\section*{Two arsenic sites on a Ga layer: the lower envelope in closed form}

I want a small surface model in which the stable phase changes with the As chemical potential and every crossing can be solved by hand. I take a zinc blende (001) surface with the stoichiometry of GaAs. All its energies are assumed, so the numbers below belong to the model.

\subsection*{Counting atoms}

My surface cell is the square cell holding two atoms per atomic layer, with an assumed area $A=$ 0.32 nm$^2$. The As sites lie on a complete Ga layer, two per cell, of which $n=0,1,2$ are filled. Each phase repeats one filling pattern in all cells. The two patterns with $n=1$ differ by a lattice translation, so they have the same energy and count as one phase.

To fix the As excess I use a slab with two equivalent faces. Without added As it starts and ends with Ga, so it has one more Ga layer than As layers, and $N_{\mathrm{As}}-N_{\mathrm{Ga}}=-2$ per cell. Filling $n$ sites on each face gives $-2+2n$. Half of this belongs to each face:
\begin{equation}
\Gamma_n=\frac{n-1}{A}.
\label{eq:excess}
\end{equation}
Here $\Gamma$ is the excess of As over Ga per area, not the coverage of added As.

\subsection*{Why the phases are straight lines}

The surface is in equilibrium with bulk GaAs, so $\mu_{\mathrm{Ga}}+\mu_{\mathrm{As}}=g_{\mathrm{GaAs}}$, where $g$ is a bulk free energy per formula unit. I measure $\delta\mu=\mu_{\mathrm{As}}-g_{\mathrm{As}}$ from bulk As and neglect the effect of gas pressure on the solids. With $F_n$ the free energy of the slab per cell,
\begin{equation}
\begin{aligned}
A\gamma_n&=\tfrac12\left[F_n-N_{\mathrm{Ga}}\,g_{\mathrm{GaAs}}-(N_{\mathrm{As}}-N_{\mathrm{Ga}})(g_{\mathrm{As}}+\delta\mu)\right]\\
&=f_n-(n-1)\,\delta\mu .
\end{aligned}
\label{eq:lines}
\end{equation}
The number $f_n$ is the surface free energy per cell at $\delta\mu=0$. At fixed temperature a vibrational contribution would shift $f_n$ and leave the line straight. I neglect changes in surface vibrations, so I take the $f_n$ from static energies.

Three intercepts need three parameters:
\begin{equation}
f_0=u,\qquad f_1=u+\varepsilon,\qquad f_2=u+2\varepsilon+w .
\label{eq:intercepts}
\end{equation}
Thus $w=f_2-2f_1+f_0$ is the extra cost of the second filling step over the first. I assume $u=$ 2.5 eV, $\varepsilon=$ −0.6 eV and $w=$ 0.2 eV.

The allowed range of $\delta\mu$ follows from requiring that neither bulk As nor bulk Ga precipitates. I write $g_{\mathrm{GaAs}}=g_{\mathrm{Ga}}+g_{\mathrm{As}}-h_f$ with an assumed $h_f=$ 0.8 eV. Then $\mu_{\mathrm{Ga}}\le g_{\mathrm{Ga}}$ and $\mu_{\mathrm{As}}\le g_{\mathrm{As}}$ give
\begin{equation}
-h_f\le\delta\mu\le0 .
\label{eq:range}
\end{equation}

\subsection*{Solving the model}

Equating neighbouring lines gives
\begin{equation}
\delta\mu_{01}=\varepsilon,\qquad \delta\mu_{12}=\varepsilon+w .
\label{eq:crossings}
\end{equation}
For $w\ge0$ the first site fills at $\delta\mu_{01}$ and the second at $\delta\mu_{12}$. The minimum of the three lines is therefore
\begin{equation}
A\gamma_{\min}=u+\delta\mu-\max(0,\delta\mu-\varepsilon)-\max(0,\delta\mu-\varepsilon-w).
\label{eq:envelope}
\end{equation}
Each maximum switches on one unit of As excess and lowers the slope of $A\gamma_{\min}$ by one.

My parameters put the crossings at −0.600 eV and −0.400 eV, both inside the range \eqref{eq:range}. The table gives $\gamma_n$ in J/m$^2$ at the ends of the range and at the crossings.

\begin{center}
\begin{tabular}{lcccc}
\hline
$\delta\mu$ (eV) & −0.800 & −0.600 & −0.400 & 0\\
\hline
$n=0$ & 0.851 & 0.951 & 1.05 & 1.25\\
$n=1$ & 0.951 & 0.951 & 0.951 & 0.951\\
$n=2$ & 1.15 & 1.05 & 0.951 & 0.751\\
\hline
\end{tabular}
\end{center}

Reading the lowest entry in each column, I go from $n=0$ through $n=1$ to $n=2$. The excess rises from −3.12 nm$^{-2}$ through zero to 3.12 nm$^{-2}$. The envelope first rises, then is flat, then falls.

The three phases are compared by their surface free energies $\gamma_n$ across the allowed range of $\delta\mu$, with $A=$ 0.32 nm$^2$, $u=$ 2.5 eV, $\varepsilon=$ −0.6 eV and $w=$ 0.2 eV held fixed. The lowest line at each $\delta\mu$ belongs to the stable phase, and it changes at the two marked crossings. Between them $n=1$ is lowest, in a window 0.200 eV wide.

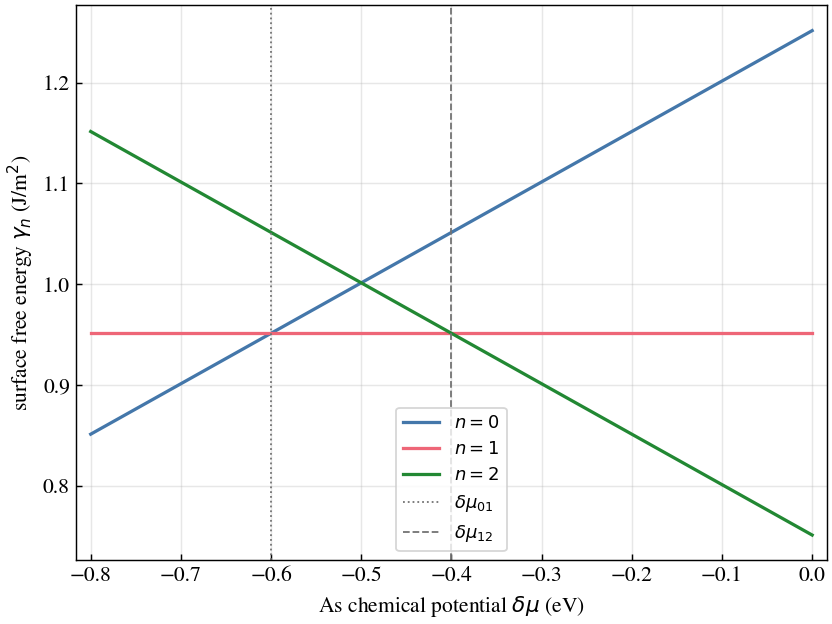

\subsection*{Comparison with the general statement}

Now let any finite set of phases have lines $\gamma_i=\gamma_{i0}-\Gamma_i\,\delta\mu$ with constant $\gamma_{i0}$ and $\Gamma_i$. Two lines with $\Gamma_i\ne\Gamma_j$ meet at
\begin{equation}
\delta\mu_{ij}=\frac{\gamma_{j0}-\gamma_{i0}}{\Gamma_j-\Gamma_i}.
\label{eq:general}
\end{equation}
With \eqref{eq:excess} and $\gamma_{n0}=f_n/A$ the area cancels, and I recover \eqref{eq:crossings}.

For concavity, take two potentials $x$ and $y$, a weight $0\le\theta\le1$, and a phase $k$ that is lowest at $z=\theta x+(1-\theta)y$. Since $\gamma_k$ is linear,
\begin{equation}
\gamma_{\min}(z)=\theta\gamma_k(x)+(1-\theta)\gamma_k(y)\ge\theta\gamma_{\min}(x)+(1-\theta)\gamma_{\min}(y).
\label{eq:concave}
\end{equation}

For the order of the excesses, let $i$ be lowest at $x$ and $j$ lowest at $y>x$. Adding $\gamma_i(x)\le\gamma_j(x)$ and $\gamma_j(y)\le\gamma_i(y)$ cancels the intercepts and leaves
\begin{equation}
(\Gamma_j-\Gamma_i)(y-x)\ge0 .
\label{eq:monotone}
\end{equation}
So the stable excess never falls as $\delta\mu$ rises. The sequence in the table is this statement with three phases.

\subsection*{A crossing need not lie on the envelope}

Equation \eqref{eq:general} compares two phases and ignores the third. In my model lines 0 and 2 meet at
\begin{equation}
\delta\mu_{02}=\varepsilon+\frac w2,
\label{eq:outer}
\end{equation}
which is −0.500 eV. Their common energy there is $u+\varepsilon+w/2$ per cell, while phase 1 has $u+\varepsilon$. The crossing lies 0.100 eV per cell above the envelope, so no transition occurs at it.

In general, for $\Gamma_i<\Gamma_j<\Gamma_k$, phase $j$ lies below $i$ when $\delta\mu>\delta\mu_{ij}$ and below $k$ when $\delta\mu<\delta\mu_{jk}$. Among these three it has a window of finite width if and only if $\delta\mu_{ij}<\delta\mu_{jk}$. In the model this condition reads $w>0$, and the width is $w$.

I now reverse the sign and assume $w=$ −0.2 eV, keeping the other parameters. For $w\le0$ the envelope becomes
\begin{equation}
A\gamma_{\min}=u+\delta\mu-\max\left(0,\,2(\delta\mu-\varepsilon)-w\right).
\label{eq:attractive}
\end{equation}
It has one kink, at −0.700 eV, where both sites fill together and the excess jumps by $2/A$. Phase 1 lies 0.100 eV per cell above the envelope at this point. Concavity and the order of $\Gamma$ survive, although one phase has dropped out.

\subsection*{The window as a pressure ratio}

I return to the positive $w$ and let the gas be ideal As$_2$ vapour in equilibrium with the surface, so that $\mu_{\mathrm{As}}=\tfrac12\mu_{\mathrm{As}_2}$. At fixed temperature,
\begin{equation}
\delta\mu(p_b)-\delta\mu(p_a)=\tfrac12 k_{\mathrm B}T\ln\frac{p_b}{p_a}.
\label{eq:pressure}
\end{equation}
Setting the left side equal to $w$ gives the pressure ratio across the window of phase 1:
\begin{equation}
\frac{p_{12}}{p_{01}}=\exp\left(\frac{2w}{k_{\mathrm B}T}\right).
\label{eq:ratio}
\end{equation}
At 800 K the ratio is 331. The factor 2 in the exponent comes from the two atoms in each gas molecule.